\section*{Problem: a gap offset in the contact resistivity of printed silver}

I have a transfer-length test structure of screen-printed silver on the emitter of a silicon solar cell. The emitter is isolated as a strip of width $W=10$~mm, and each silver contact covers the full width. The contact length along the current is $L=150$~$\mu$m, measured on the print. I pass current between neighbouring contacts and read the voltage on separate probes, so the resistances below contain no probe resistance.

\begin{center}
\begin{tabular}{lccccc}
Design gap $d_i$ ($\mu$m) & 200 & 300 & 400 & 500 & 600\\
Resistance $R_i$ ($\Omega$) & 2.49 & 3.38 & 4.28 & 5.19 & 6.08
\end{tabular}
\end{center}

Under the microscope every real gap exceeds its design value by the same $\delta=12$~$\mu$m. The readings and dimensions are exercise data. I want to know:

\begin{enumerate}
\item What sheet resistance, transfer length and contact resistivity does a fit against the design gaps return?
\item What are the values after correction for $\delta$?
\item Which offsets could I leave uncorrected if the contact resistivity may be wrong by at most $5\,\%$ in either direction?
\item A second print on the same emitter has the same dimensions and offset, but an assumed true contact resistivity of $0.1$~m$\Omega\,$cm$^2$. What would the uncorrected fit report?
\end{enumerate}

\section*{Solution}

\subsection*{The contact resistance}

My premises are a silver contact at one potential, a uniform contact resistivity $\rho_c$, and the same emitter sheet resistance $R_s$ under the silver as in the gaps. Let $x$ run into the contact from the edge facing the gap. $V(x)$ is the emitter potential relative to the silver, and $I(x)$ is the current still in the emitter, positive along $x$. Ohm's law along the emitter and the current lost to the silver give
\begin{equation}
\frac{dV}{dx}=-\frac{R_s}{W}I,\qquad
\frac{dI}{dx}=-\frac{W}{\rho_c}V .
\end{equation}
Eliminating $I$, I get
\begin{equation}
\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad
L_T=\sqrt{\frac{\rho_c}{R_s}} .
\end{equation}
No net current passes the far edge, so $I(L)=0$ and $V\propto\cosh[(L-x)/L_T]$. The contact resistance is therefore
\begin{equation}
R_c=\frac{V(0)}{I(0)}=\frac{R_sL_T}{W}\coth\frac{L}{L_T}.
\end{equation}
For a long contact, $L\gg L_T$, the hyperbolic cotangent tends to 1. Two contacts and the real gap $d+\delta$ are in series:
\begin{equation}
R(d)=\frac{R_s}{W}\left(d+\delta+2L_T\right).
\end{equation}

\subsection*{What the offset does to the fit}

I fit $R=a+bd$ by least squares with equal weights. With bars for means over the five gaps,
\begin{equation}
b=\frac{\sum_i(d_i-\bar d)(R_i-\bar R)}{\sum_i(d_i-\bar d)^2},\qquad
a=\bar R-b\bar d .
\end{equation}
Adding $\delta$ to every $d_i$ leaves the differences $d_i-\bar d$ alone. The slope is thus the same on either gap scale, and $R_s=bW$ carries no bias from $\delta$. The intercept does change: on the real gaps it is $a-b\delta$, and this is the quantity that equals $2R_c=2bL_T$. Dividing the design-gap intercept by $2b$, I find
\begin{equation}
L_T^{\rm app}=\frac{a}{2b}=L_T+\frac{\delta}{2}.
\end{equation}
The fit then reports $\rho_{\rm app}=R_s(L_T^{\rm app})^2$, so that
\begin{equation}
\boxed{\;\frac{\rho_{\rm app}}{\rho_c}=\left(1+\frac{\delta}{2L_T}\right)^2\;}
\end{equation}
A negative $\delta$ describes gaps narrower than designed. The fitted transfer length then stays positive as long as $\delta>-2L_T$.

\subsection*{1. The uncorrected fit}

The means are $\bar d=0.400$~mm and $\bar R=4.284$~$\Omega$. The two sums give
\begin{equation}
b=\frac{0.899\ \Omega\,\mathrm{mm}}{0.100\ \mathrm{mm}^2}
=8.99\ \Omega/\mathrm{mm},
\end{equation}
\begin{equation}
a=4.284\ \Omega-(8.99\ \Omega/\mathrm{mm})(0.400\ \mathrm{mm})
=0.688\ \Omega .
\end{equation}
From these,
\begin{equation}
R_s=(8.99\ \Omega/\mathrm{mm})(10\ \mathrm{mm})=89.9\ \Omega
\end{equation}
per square, and
\begin{equation}
L_T^{\rm app}=\frac{0.688\ \Omega}{2(8.99\ \Omega/\mathrm{mm})}
=38.3\ \mu\mathrm{m}.
\end{equation}
The reported contact resistivity is
\begin{equation}
\rho_{\rm app}=(89.9\ \Omega)(38.3\ \mu\mathrm{m})^2
=1.32\ \mathrm{m}\Omega\,\mathrm{cm}^2 .
\end{equation}

\subsection*{2. The corrected values}

The sheet resistance stands. I subtract half the offset from the transfer length:
\begin{equation}
L_T=38.3\ \mu\mathrm{m}-6\ \mu\mathrm{m}=32.3\ \mu\mathrm{m},
\end{equation}
\begin{equation}
\rho_c=(89.9\ \Omega)(32.3\ \mu\mathrm{m})^2
=0.936\ \mathrm{m}\Omega\,\mathrm{cm}^2 .
\end{equation}
The uncorrected value is too high by a factor of $1.41$.

I still owe a check of the long-contact step. Write $\Lambda$ for the $L_T$ just found. Without the long-contact limit, the transfer length solves $L_T\coth(L/L_T)=\Lambda$. Since $\coth>1$, the solution lies below $\Lambda$, and
\begin{equation}
1-\frac{L_T}{\Lambda}=1-\tanh\frac{L}{L_T}
<1-\tanh\frac{L}{\Lambda}
<\coth\frac{L}{\Lambda}-1 .
\end{equation}
The last expression is $0.018\,\%$ here. The limit thus raises $L_T$ by less than this fraction of $\Lambda$, and raises $\rho_c$ by less than twice this fraction of the value above.

\subsection*{3. The tolerable offset}

Let $p$ be the permitted relative error. I set the boxed ratio equal to $1+p$ and to $1-p$ and take the roots with $\delta>-2L_T$:
\begin{equation}
-2L_T\left(1-\sqrt{1-p}\right)\le\delta\le 2L_T\left(\sqrt{1+p}-1\right).
\end{equation}
With $L_T=32.3$~$\mu$m and $p=5\,\%$, the permitted offsets run from $-1.63$~$\mu$m to $+1.59$~$\mu$m. The positive side is the tighter one. My measured offset of $12$~$\mu$m lies outside the range, so I must correct for it.

\subsection*{4. The second print}

The assumed contact resistivity gives
\begin{equation}
L_T=\sqrt{\frac{0.1\ \mathrm{m}\Omega\,\mathrm{cm}^2}{89.9\ \Omega}}
=10.5\ \mu\mathrm{m},
\end{equation}
which is shorter than the offset. The fit would report
\begin{equation}
\rho_{\rm app}=(0.1\ \mathrm{m}\Omega\,\mathrm{cm}^2)
\left(1+\frac{12\ \mu\mathrm{m}}{2(10.5\ \mu\mathrm{m})}\right)^2
=0.246\ \mathrm{m}\Omega\,\mathrm{cm}^2 ,
\end{equation}
too high by a factor of $2.46$. The better contact suffers the larger relative bias. To see where this leads, I expand the square:
\begin{equation}
\rho_{\rm app}-\rho_c=R_s\left(L_T\delta+\frac{\delta^2}{4}\right).
\end{equation}
At $L_T=\delta$ the relative bias is finite, namely $5/4$. For fixed $\delta>0$ it diverges as $L_T\to0$, while the reported value itself tends to the floor
\begin{equation}
\frac{R_s\delta^2}{4}=0.0324\ \mathrm{m}\Omega\,\mathrm{cm}^2 .
\end{equation}
Within this model, an uncorrected fit on this emitter with this offset would report that contact resistivity even for a contact that had none.

What does the uncorrected fit report as the true contact resistivity falls? The plot shows $\rho_{\rm app}$ against $\rho_c$ on logarithmic axes for long contacts, with $R_s=89.9$~$\Omega$ per square and $\delta=12$~$\mu$m held fixed, and marks the two prints. Towards small $\rho_c$ the curve departs ever further from the line of a correct report and flattens towards the floor.

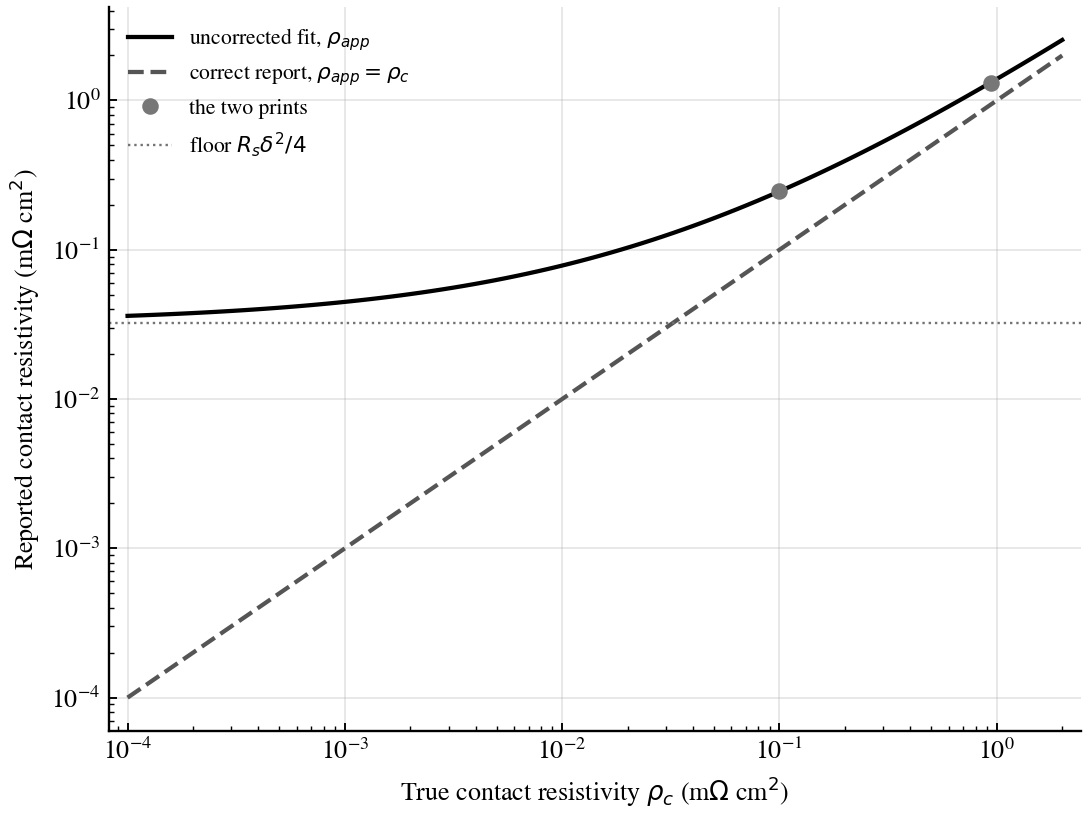

